\section*{The Ando--Lassnig argument: which slope splits the spins?}

In a constant-mass model, the conduction-band slope averages to zero in every bound subband. The spin levels of an asymmetric layer can still split linearly with in-plane wave vector. Six problems resolve this tension. At each \textbf{Pause}, cover the lines below and commit to an answer before reading on.

\paragraph{Conventions.} The confinement axis is $z$, a prime means $d/dz$, and $\mathbf k=-i\nabla$. The real, normalised envelope $\psi(z)$ is a bound subband state at zero in-plane wave vector, and $\langle\cdots\rangle$ is an average over $\psi^2$. The conduction and upper valence edges are
\begin{equation}
V_c=V_{\rm ext}+S_c h(z),\qquad V_v=-E_g+V_{\rm ext}-S_v h(z).
\label{profiles}
\end{equation}
Here $V_{\rm ext}$ is the electrostatic potential energy of an electron, including the mean field of the other electrons. The dimensionless profile $h$ runs from 0 in the well material to 1 in the barrier. It is smooth, and an abrupt interface is its limit. We take $S_c>0$; a positive $S_v$ lowers the valence edge in the barrier.

\subsection*{Problem 1. Find the slope that the spin sees}

An $s$-like conduction state couples to three $p$-like valence states $X_i$ through matrix elements $Pk_i$. Spin-orbit coupling places the $j=3/2$ states at $V_v$ and the $j=1/2$ states at $V_v-\Delta$. Let $P$ and $\Delta$ be the same in both materials, and omit valence kinetic energy, remote bands and bulk inversion asymmetry. Eliminate the valence states at energy $E$, and find the spin splitting to lowest order in the valence admixture.

\paragraph{Solution.} Elimination adds to the conduction Hamiltonian the operator
\begin{equation}
P^2\sum_{ij}k_i\,G_{ij}(z)\,k_j,\qquad G=(E-H_v)^{-1}.
\end{equation}
In the basis $X,Y,Z$ the angular momentum matrices are $(L_l)_{ij}=-i\epsilon_{lij}$. The matrix $\Lambda=\mathbf L\cdot\boldsymbol\sigma$ equals $1$ for $j=3/2$ and $-2$ for $j=1/2$. With $a=E-V_v$ and $b=a+\Delta$, matching both eigenvalues gives
\begin{equation}
G=\frac13\left(\frac2a+\frac1b\right)+\frac13\left(\frac1a-\frac1b\right)\Lambda .
\label{resolvent}
\end{equation}
The first term is independent of spin and contributes to the effective mass. The second carries the spin. Define
\begin{equation}
\beta(z)=\frac{P^2}{3}\left(\frac1a-\frac1b\right).
\end{equation}

\textbf{Pause.} The spin term is $-i\sum\epsilon_{ijl}\,k_i\beta k_j\sigma_l$. What remains of it if $\beta$ is uniform?

Nothing remains: $k_ik_j$ is symmetric and $\epsilon_{ijl}$ is antisymmetric. For varying $\beta$, the commutator $[k_z,\beta]=-i\beta'$ survives, and
\begin{equation}
H_{\rm so}=\beta'(z)\,(\sigma_xk_y-\sigma_yk_x).
\end{equation}
Its average in the subband is $\alpha(\sigma_xk_y-\sigma_yk_x)$ with $\alpha=\langle\beta'\rangle$. The square of the spin matrix in brackets is $k_\parallel^2=k_x^2+k_y^2$, so the two levels are separated by $2|\alpha|k_\parallel$.

Now write $a=E_g+E-u$ with $u=V_{\rm ext}-S_vh$. To first order in $(u-E)/E_g$, $\beta$ is linear in $u$, and $u'=V_v'$. Therefore
\begin{equation}
\alpha=C\langle V_v'\rangle,\qquad
C=\frac{P^2}{3}\left[\frac1{E_g^2}-\frac1{(E_g+\Delta)^2}\right].
\label{alpha}
\end{equation}
The spin splitting follows the slope of the \emph{valence} edge, averaged over the \emph{conduction} envelope.

\subsection*{Problem 2. Balance the forces on a bound electron}

Let the mass $m$ be constant, so that $H=p_z^2/2m+V_c$. Find $\langle V_c'\rangle$ for a bound eigenstate.

\textbf{Pause.} A triangular well has a steep slope on one side and a wall on the other. Which one wins in the average?

\paragraph{Solution.} Neither. In an eigenstate of energy $E$, both $\langle p_zH\rangle$ and $\langle Hp_z\rangle$ equal $E\langle p_z\rangle$, and the boundary terms vanish because the state is bound. Hence
\begin{equation}
0=\langle[p_z,H]\rangle=-i\hbar\langle V_c'\rangle
\quad\Longrightarrow\quad \langle V_c'\rangle=0 .
\label{ehrenfest}
\end{equation}
This is Ehrenfest's theorem for a stationary state. The slope $V_c'$ includes the step at the wall, so the wall's push cancels the mean electrostatic pull:
\begin{equation}
\langle V_{\rm ext}'\rangle=-S_c\langle h'\rangle .
\label{balance}
\end{equation}

\subsection*{Problem 3. Transfer the balance to the valence edge}

Use (\ref{balance}) to express $\langle V_v'\rangle$ through $\langle V_{\rm ext}'\rangle$ alone. For which band alignment does it vanish even in a field?

\textbf{Pause.} The wall term enters $V_v$ with the opposite sign when $S_v>0$. Will it cancel the field term again, or add to it?

\paragraph{Solution.} It adds. From (\ref{profiles}),
\begin{equation}
\langle V_v'\rangle=\langle V_{\rm ext}'\rangle-S_v\langle h'\rangle
=\left(1+\frac{S_v}{S_c}\right)\langle V_{\rm ext}'\rangle .
\label{main}
\end{equation}
With (\ref{alpha}), the constant-mass result is
\begin{equation}
\alpha=C\left(1+\frac{S_v}{S_c}\right)\langle V_{\rm ext}'\rangle .
\end{equation}
The average vanishes for $S_v=-S_c$. Both edges then step up together, $V_v$ differs from $V_c$ by a constant, and (\ref{ehrenfest}) applies to both.

The same balance permits a second reading. Replacing $\langle V_{\rm ext}'\rangle$ by $-S_c\langle h'\rangle$ gives
\begin{equation}
\langle V_v'\rangle=-(S_c+S_v)\langle h'\rangle .
\end{equation}
The factor $S_c+S_v$ is the increase of the gap from well to barrier. The field form and the interface form are one quantity written in two ways, so adding them would count it twice.

\subsection*{Problem 4. Let the mass vary}

Replace the kinetic energy by $p_z[1/2m(z)]p_z$. Find the new value of $\langle V_c'\rangle$ and its effect on $\langle V_v'\rangle$.

\textbf{Pause.} In the commutator with $p_z$, what now has a slope besides $V_c$?

\paragraph{Solution.} The inverse mass does. Setting the mean commutator to zero gives
\begin{equation}
\langle V_c'\rangle=-\frac{\hbar^2}{2}\int\left(\frac1m\right)'(\psi')^2\,dz .
\end{equation}
At an abrupt mass step $\psi'$ jumps, so this form is awkward there. The quantity $J=\psi'/m$ is continuous, because the Schr\"odinger equation reads $(\hbar^2/2)J'=(V_c-E)\psi$ with a finite right-hand side. Since $(1/m)'=-m'/m^2$,
\begin{equation}
R\equiv\langle V_c'\rangle=\frac{\hbar^2}{2}\int m'(z)\,J^2\,dz .
\label{residual}
\end{equation}
For a step at $z=0$ from $m_b$ on the left to $m$ on the right,
\begin{equation}
R=\frac{\hbar^2}{2}(m-m_b)\,J(0)^2 .
\label{stepresidual}
\end{equation}

The balance (\ref{balance}) becomes $\langle V_{\rm ext}'\rangle+S_c\langle h'\rangle=R$. Eliminating $\langle h'\rangle$ as before,
\begin{equation}
\langle V_v'\rangle=\left(1+\frac{S_v}{S_c}\right)\langle V_{\rm ext}'\rangle-\frac{S_v}{S_c}R .
\label{general}
\end{equation}
A varying mass can thus leave a residual conduction slope, given by the mass gradient weighted with $J^2$. For constant mass, $R=0$ and (\ref{main}) returns.

\subsection*{Problem 5. Solve the triangular layer with a finite barrier}

A model inversion layer occupies $z>0$ with $V_{\rm ext}=Fz$ and $F>0$. In the barrier, $z<0$, take $V_{\rm ext}=0$ and $h=1$. The masses are $m$ and $m_b=\mu m$. Find the ground state and check the force balance explicitly.

\paragraph{Solution.} Choose the units
\begin{equation}
\ell=\left(\frac{\hbar^2}{2mF}\right)^{1/3},\qquad E=F\ell\,\varepsilon,\qquad S_c=F\ell\,s .
\end{equation}
The decaying solutions are $\psi=A\,{\rm Ai}(z/\ell-\varepsilon)$ on the right and $\psi=A\,{\rm Ai}(-\varepsilon)e^{qz/\ell}$ on the left, with $q=\sqrt{\mu(s-\varepsilon)}$. Continuity of $\psi$ and $\psi'/m$ requires
\begin{equation}
\frac{{\rm Ai}'(-\varepsilon)}{{\rm Ai}(-\varepsilon)}=\sqrt{\frac{s-\varepsilon}{\mu}} .
\label{match}
\end{equation}
A root with $-\varepsilon$ above the first zero of ${\rm Ai}$ gives an envelope without nodes, which is the ground state.

\textbf{Pause.} The mean pull is $F$ times the probability $p_w$ of finding the electron in $z>0$. Which property of $\psi$ measures the wall's push?

Since $h'=-\delta(z)$, the push is $S_c\rho$ with $\rho=\psi(0)^2$. To compare the two, use ${\rm Ai}''(t)=t\,{\rm Ai}(t)$, which gives
\begin{equation}
\int_{-\varepsilon}^{\infty}{\rm Ai}^2\,dt={\rm Ai}'(-\varepsilon)^2+\varepsilon\,{\rm Ai}(-\varepsilon)^2 .
\end{equation}
With (\ref{match}) this becomes
\begin{equation}
p_w=N\rho\ell,\qquad N=\varepsilon+\frac{s-\varepsilon}{\mu}.
\end{equation}
The barrier holds the probability $\rho\ell/(2q)$, so normalisation fixes
\begin{equation}
\rho=\frac1{\ell\,[N+1/(2q)]}.
\label{rho}
\end{equation}
The residual slope follows:
\begin{equation}
R=Fp_w-S_c\rho=-F\ell\rho\left(1-\frac1\mu\right)(s-\varepsilon).
\end{equation}
This agrees with (\ref{stepresidual}), because $J(0)^2=\rho(s-\varepsilon)/(\mu m^2\ell^2)$. For $\mu=1$ one has $N=s$, and the pull $Fp_w$ equals the push $S_c\rho$. For a heavier barrier mass, $R$ is negative.

The valence edge sees
\begin{equation}
\langle V_v'\rangle=Fp_w+S_v\rho .
\label{layer}
\end{equation}

\textbf{Pause.} Let $S_c\to\infty$ at $\mu=1$ with $S_v/S_c$ fixed. The electron is expelled from the barrier. Does the interface term disappear?

It does not. Although $\rho\to0$, the product $S_c\rho=Fp_w$ tends to $F$, and $\langle V_v'\rangle\to F(1+S_v/S_c)$.

\subsection*{Problem 6. Put numbers on the layer}

Set $F=$ 5 meV\,nm$^{-1}$. The model semiconductor has the assumed parameters $E_g=$ 1 eV, $\Delta=$ 0.4 eV and $P=$ 0.9 eV\,nm. The assumed offsets are $S_c=$ 0.3 eV and $S_v=$ 0.1 eV. Obtain the well mass from the spin-independent part of (\ref{resolvent}) at $E-V_v=E_g$, adding the free-electron kinetic term. Compare two cases: that mass everywhere, and a barrier mass evaluated at $E-V_v=E_g+S_v$. Keep $C$ from (\ref{alpha}) in both.

\paragraph{Solution.} The well mass obeys
\begin{equation}
\frac{\hbar^2}{2m}=\frac{\hbar^2}{2m_e}+\frac{P^2}{3}\left(\frac2{E_g}+\frac1{E_g+\Delta}\right),
\end{equation}
where $m_e$ is the free-electron mass. This gives $m/m_e=$ 0.0494. Replacing $E_g$ by $E_g+S_v$ gives $m_b/m_e=$ 0.0537. The length unit is $\ell=$ 5.36 nm, the energy unit is $F\ell=$ 26.8 meV, and $s=$ 11.2.

\textbf{Pause.} The barrier mass is heavier than the well mass. Before reading the table, predict the sign of $R$ and the sign of its contribution to (\ref{general}).

Solving (\ref{match}) and inserting the root into (\ref{rho}) and (\ref{layer}) gives:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & constant mass & stepped mass\\
\hline
$\varepsilon$ & 2.030 & 2.019\\
$p_w$ & 0.9854 & 0.9851\\
$Fp_w$ (meV\,nm$^{-1}$) & 4.93 & 4.93\\
$S_c\rho$ (meV\,nm$^{-1}$) & 4.93 & 5.27\\
$R$ (meV\,nm$^{-1}$) & 0 & −0.347\\
$\langle V_v'\rangle$ (meV\,nm$^{-1}$) & 6.57 & 6.68\\
$\alpha$ (meV\,nm) & 0.869 & 0.884\\
\hline
\end{tabular}
\end{center}

In the constant-mass column, pull and push agree, so the mean conduction slope is zero. The mean valence slope is the pull multiplied by $1+S_v/S_c=$ 1.33. In the stepped column $R$ is negative, and its contribution $-(S_v/S_c)R$ to the valence slope is positive. The full relative change of $\langle V_v'\rangle$ between the columns, including the change in $p_w$, is 1.72 per cent.

At $k_\parallel=$ 0.1 nm$^{-1}$ the constant-mass splitting $2\alpha k_\parallel$ is 0.174 meV. These values belong to the model. They rest on the first-order expansion behind $C$, in which the valence step enters through $S_v/E_g=$ 0.100, and on a mass that is uniform within each material.

The tension is resolved: the conduction edge fixes the force balance and the valence edge fixes the splitting. The force that holds the electron at rest on average therefore leaves $\alpha$ finite whenever $\langle V_{\rm ext}'\rangle\ne0$ and $S_v\ne-S_c$ in the constant-mass model.

Each line crosses zero at its own $S_v=-S_c$, where the two band edges step up together, and changes sign there. The lines show $\langle V_v'\rangle$ in the triangular layer against the valence offset for three conduction offsets, with the constant mass of Problem 6 and $F=$ 5 meV\,nm$^{-1}$ held fixed. The mean conduction slope stays at zero throughout.

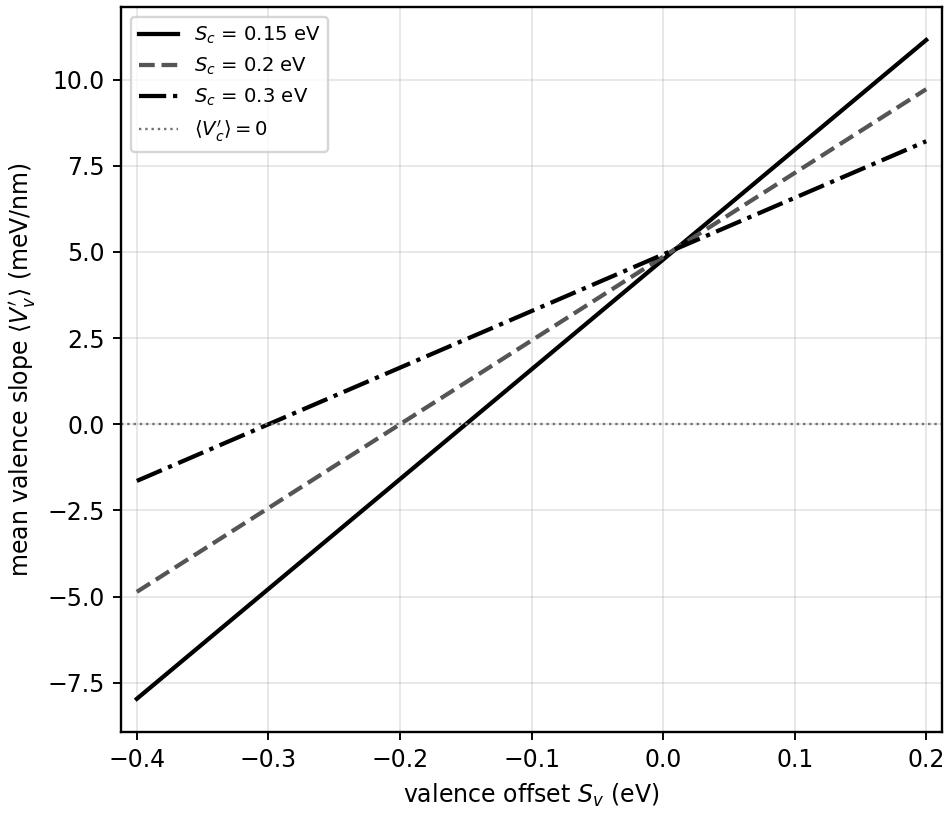

